FALSE STRESS-THICKNESS FROM A TEMPERATURE DROP THROUGH THE SUBSTRATE

Solution key, 30 marks

QUESTION

A c-plane sapphire wafer of thickness h_s lies film side up on a hot susceptor while GaN grows on it. Heat flows upward through the wafer, so its lower face is hotter than its upper face by a drop D > 0. The curvature is measured during growth and converted to a film force per unit length as if the wafer had one uniform temperature.

(a) Find the biaxial modulus M_s of the wafer from its elastic constants.
(b) Find the curvature for a film force f and an arbitrary temperature profile through the thickness.
(c) Specialise to steady heat flow with constant conductivity.
(d) Find the false film force and its sign.
(e) Derive the dependence on wafer thickness, the expansion coefficient that must be used, and the effect on the stress deduced from the growth slope.
(f) Correct a curvature reading numerically.

CONVENTIONS AND PREMISES

The coordinate z is measured from the mid-plane of the wafer and points towards the film. The film side is z = +h_s/2 and the susceptor side is z = −h_s/2. Integrals over z run from −h_s/2 to +h_s/2 unless other limits are written.

Tensile stress is positive. The curvature κ is positive when the film side is concave. The film force per unit length, or stress-thickness, is f = ∫ σ_f dz taken over the film thickness h_f. It is the force present at the moment of measurement. The mean film stress is f/h_f.

The signed temperature difference is ΔT = T(+h_s/2) − T(−h_s/2). For the hot susceptor, ΔT = −D.

The premises are:

1. Strains and slopes are small, and the wafer is linearly elastic with the same constants at every depth.
2. The temperature depends on z alone.
3. The threefold axis of the crystal is normal to the wafer. Thermal expansion is then the same in all in-plane directions, with coefficient α_s.
4. The wafer is free: its weight and the contact forces exert no bending moment, and its rim carries no load.
5. The film stress is equibiaxial and laterally uniform. The film is so thin that it enters as a force f acting at z = h_s/2, and its own bending stiffness is dropped.
6. Plate theory applies, so the conditions at the rim are imposed on the force and moment resultants.
7. The zero of curvature is the shape of the bare wafer at uniform temperature, and that shape is flat.

(a) BIAXIAL MODULUS [4 marks]

Let e₁ to e₆ be the elastic strains in Voigt notation, with axis 3 along z and e₄, e₅, e₆ the engineering shears. For the trigonal symmetry of corundum, Hooke's law reads

σ₁ = C₁₁e₁ + C₁₂e₂ + C₁₃e₃ + C₁₄e₄
σ₂ = C₁₂e₁ + C₁₁e₂ + C₁₃e₃ − C₁₄e₄
σ₃ = C₁₃(e₁ + e₂) + C₃₃e₃
σ₄ = C₁₄(e₁ − e₂) + C₄₄e₄

The remaining two components, σ₅ and σ₆, couple to e₅ and e₆ alone, and both strains are zero here.

The in-plane elastic strain is equibiaxial, e₁ = e₂ = e. The faces carry no shear load, so σ₄ = 0. Since e₁ − e₂ = 0, this gives e₄ = 0, and C₁₄ drops out. The faces carry no normal load either, so σ₃ = 0 and

e₃ = −2C₁₃e/C₃₃.

Insertion into the first two lines gives σ₁ = σ₂ = M_s e with

M_s = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.     (1)

(b) CURVATURE FOR AN ARBITRARY PROFILE [7 marks]

Step 1: deformation. A laterally uniform, equibiaxial state of stretching and bending has the displacements

u = ε₀x − κxz
v = ε₀y − κyz
w = κ(x² + y²)/2 + g(z)

Here ε₀ is the in-plane strain of the mid-plane, and g(z) describes the change in thickness. For κ > 0 the wafer rises towards the film side away from its centre, so the film side is concave, as the convention requires.

Differentiation gives the in-plane strains

∂u/∂x = ∂v/∂y = ε₀ − κz.     (2)

The shear strains vanish:

∂u/∂y + ∂v/∂x = 0
∂u/∂z + ∂w/∂x = −κx + κx = 0

and the same holds with y in place of x.

Step 2: stress. Let θ(z) be the in-plane thermal strain, counted from a uniform reference temperature T₀:

θ(z) = ∫ α_s(T′) dT′, from T₀ to T(z).

The elastic strain is the total strain minus the thermal strain. With the modulus from part (a),

σ(z) = M_s[ε₀ − κz − θ(z)].     (3)

Step 3: equilibrium. The force resultant and the moment resultant are the same at every point of the plate and in every in-plane direction. At the rim they equal the applied load and the applied moment per unit length, which are zero. Both resultants therefore vanish everywhere:

∫ σ dz + f = 0     (4)
∫ σz dz + f h_s/2 = 0     (5)

The second term in (5) is the moment of the film force about the mid-plane.

Step 4: solution. The integrals needed are

∫ dz = h_s,   ∫ z dz = 0,   ∫ z² dz = h_s³/12.

Equation (4) becomes M_s[ε₀h_s − ∫ θ dz] + f = 0, so

ε₀ = (1/h_s) ∫ θ dz − f/(M_s h_s).     (6)

In equation (5) the term with ε₀ vanishes, which leaves

−M_s[κh_s³/12 + ∫ θz dz] + f h_s/2 = 0.

Solving for κ gives

κ = 6f/(M_s h_s²) − (12/h_s³) ∫ θz dz.     (7)

The first term is Stoney's relation. The second is the thermal curvature κ_T. It depends on the first moment of the thermal strain and contains neither the film force nor the modulus. A uniform temperature makes θ constant, its first moment is zero, and κ_T vanishes. A change of the uniform wafer temperature therefore produces no κ_T.

(c) STEADY HEAT FLOW [4 marks]

Without heat sources in the wafer, steady conduction along z obeys

d/dz (k_s dT/dz) = 0.

For a constant conductivity k_s the gradient is constant. With T_m the temperature of the mid-plane,

T(z) = T_m + ΔT z/h_s.     (8)

Take α_s constant for now; part (e) lifts this restriction. Then

θ(z) = α_s(T_m − T₀) + α_sΔT z/h_s.

The constant part has no first moment. The linear part gives

∫ θz dz = (α_sΔT/h_s)(h_s³/12) = α_sΔT h_s²/12.

Equation (7) then yields

κ_T = −α_sΔT/h_s = α_s D/h_s.     (9)

The magnitude is |κ_T| = α_s|ΔT|/h_s. On the hot susceptor κ_T is positive: the lower face expands more, and the film side becomes concave.

Check by arc lengths. Let the mid-plane have length L and radius of curvature R, with the centre of curvature on the film side. The lower and upper faces have radii R + h_s/2 and R − h_s/2 and subtend the same angle L/R. Their lengths are L[1 + h_s/(2R)] and L[1 − h_s/(2R)]. To first order in the thermal strain, free expansion relative to the mid-plane makes these lengths L(1 + α_sD/2) and L(1 − α_sD/2). Both comparisons give 1/R = α_sD/h_s, in agreement with (9).

Stress in the bare wafer. For f = 0, equation (6) gives ε₀ = α_s(T_m − T₀). With κ = −α_sΔT/h_s, the bracket in (3) becomes

α_s(T_m − T₀) + α_sΔT z/h_s − θ(z) = 0

at every z. The bare wafer is curved but free of stress, because a thermal strain linear in z is itself a compatible bending deformation.

(d) FALSE FILM FORCE [4 marks]

A conversion that assumes uniform temperature uses the first term of (7) alone. From a measured curvature κ it reports

f_read = M_s h_s²κ/6.     (10)

The curvature actually present is the sum of both terms:

κ = 6f/(M_s h_s²) − α_sΔT/h_s.

Inserting this sum into (10) gives

f_read = f − M_s α_s h_s ΔT/6.

The false film force is the difference f_app = f_read − f:

f_app = −M_s α_s h_s ΔT/6 = +M_s α_s h_s D/6.     (11)

Its magnitude is

|f_app| = M_s α_s h_s |ΔT|/6.

On the hot susceptor the false force is tensile. It is reported even when f = 0, although the bare wafer carries no stress. The modulus enters (11) through the conversion (10), since κ_T itself does not contain it.

The film force is recovered by subtraction:

f = f_read − f_app = (M_s h_s²/6)(κ − α_sD/h_s).     (12)

If the curvature κ_bare of the bare wafer is recorded at the same drop D, then κ_bare = κ_T, and (12) becomes

f = (M_s h_s²/6)(κ − κ_bare).

This form needs neither α_s nor D.

(e) CONSEQUENCES [5 marks]

Wafer thickness at fixed drop. By (9) the thermal curvature varies as 1/h_s, whereas the curvature due to a given film force varies as 1/h_s². The ratio of the false part to the true part of the curvature is

κ_T/(κ − κ_T) = f_app/f = M_s α_s h_s D/(6f),

which is proportional to h_s. At a given drop and film force, a thicker wafer has the larger relative error.

Wafer thickness at fixed heat flux. Let q be the upward heat flux. Fourier's law gives q = −k_s dT/dz = k_sD/h_s, so D = qh_s/k_s. Insertion into (9) and (11) gives

κ_T = α_s q/k_s
f_app = M_s α_s q h_s²/(6k_s)

At fixed flux the thermal curvature does not depend on the wafer thickness, and the false force grows as its square.

Expansion coefficient that varies with temperature. Let the coefficient be linear in temperature across the wafer:

α_s(T) = α_m + b(T − T_m).

With τ = T − T_m = ΔT z/h_s, the thermal strain is

θ = θ_m + α_mτ + bτ²/2,

where θ_m is its value at the mid-plane. The last term is even in z, so its product with z integrates to zero. The first moment is the one found in part (c) with α_s replaced by α_m:

κ_T = −α_mΔT/h_s.

The coefficient to insert in (9) and (11) is therefore the local slope dθ/dT at the mid-plane temperature. A mean coefficient taken between T₀ and T_m does not replace it when the two differ.

Stress from the growth slope. Differentiate f_read = f + M_s α_s h_s D/6 with respect to the film thickness, with M_s, α_s and h_s constant:

df_read/dh_f = df/dh_f + (M_s α_s h_s/6) dD/dh_f.     (13)

A drop that stays constant during growth shifts the plot of f_read against h_f without changing its slope. A drop that increases during growth adds a false tensile contribution to the slope.

(f) NUMERICAL ILLUSTRATION [6 marks]

Data. The wafer is 430 µm thick, the GaN film has reached 2 µm, and the susceptor side is 5 K hotter than the film side. The measured curvature is 0.12 m⁻¹, with the film side concave.

The compiled elastic constants of corundum are C₁₁ = 497.4 GPa (Liu 2023), C₁₂ = 162.8 GPa, C₁₃ = 116 GPa and C₃₃ = 500.9 GPa (Oses 2018). They are listed without a temperature, and the model assumes that they apply to the hot wafer. The in-plane expansion coefficient at the mid-plane temperature is an assumed parameter, α_s = 8 ppm/K. The forces and stresses below are therefore results of this model wafer.

Modulus, from (1):

M_s = 497.4 + 162.8 − 2 × 116²/500.9 = 606 GPa.

Thermal curvature, from (9):

κ_T = α_sD/h_s = 0.0930 m⁻¹,

which corresponds to a radius of curvature of 10.8 m.

False film force, from (11):

f_app = M_s α_s h_s D/6 = 1739 N/m, tensile.

Film force reported by the uncorrected conversion, from (10):

f_read = M_s h_s²κ/6 = 2243 N/m.

Corrected film force, from (12):

f = f_read − f_app = 504 N/m.

Division by the film thickness turns these forces into mean stresses. The uncorrected reading gives 1.12 GPa and the corrected one 0.252 GPa, both tensile. The temperature drop accounts for 77.5 percent of the reported force, which is more than half of it.

Sensitivity. By (11), an error of 1 K in the drop changes the corrected force by M_s α_s h_s/6 times 1 K, which is 348 N/m. For this film thickness the mean stress changes by 0.174 GPa.

How large must the drop be before this tensile reading belongs to a compressive film? The plot shows the reported and the corrected mean stress against D, with the curvature held at 0.12 m⁻¹, the wafer thickness at 430 µm, the film thickness at 2 µm and α_s at 8 ppm/K. The two agree at D = 0, and the corrected stress then falls linearly through zero at D = 6.45 K, beyond which the film is compressive although the reported stress is still tensile.

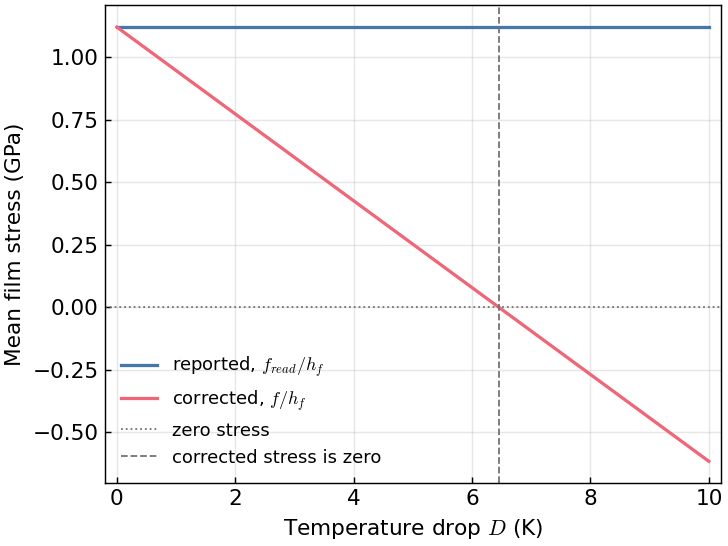

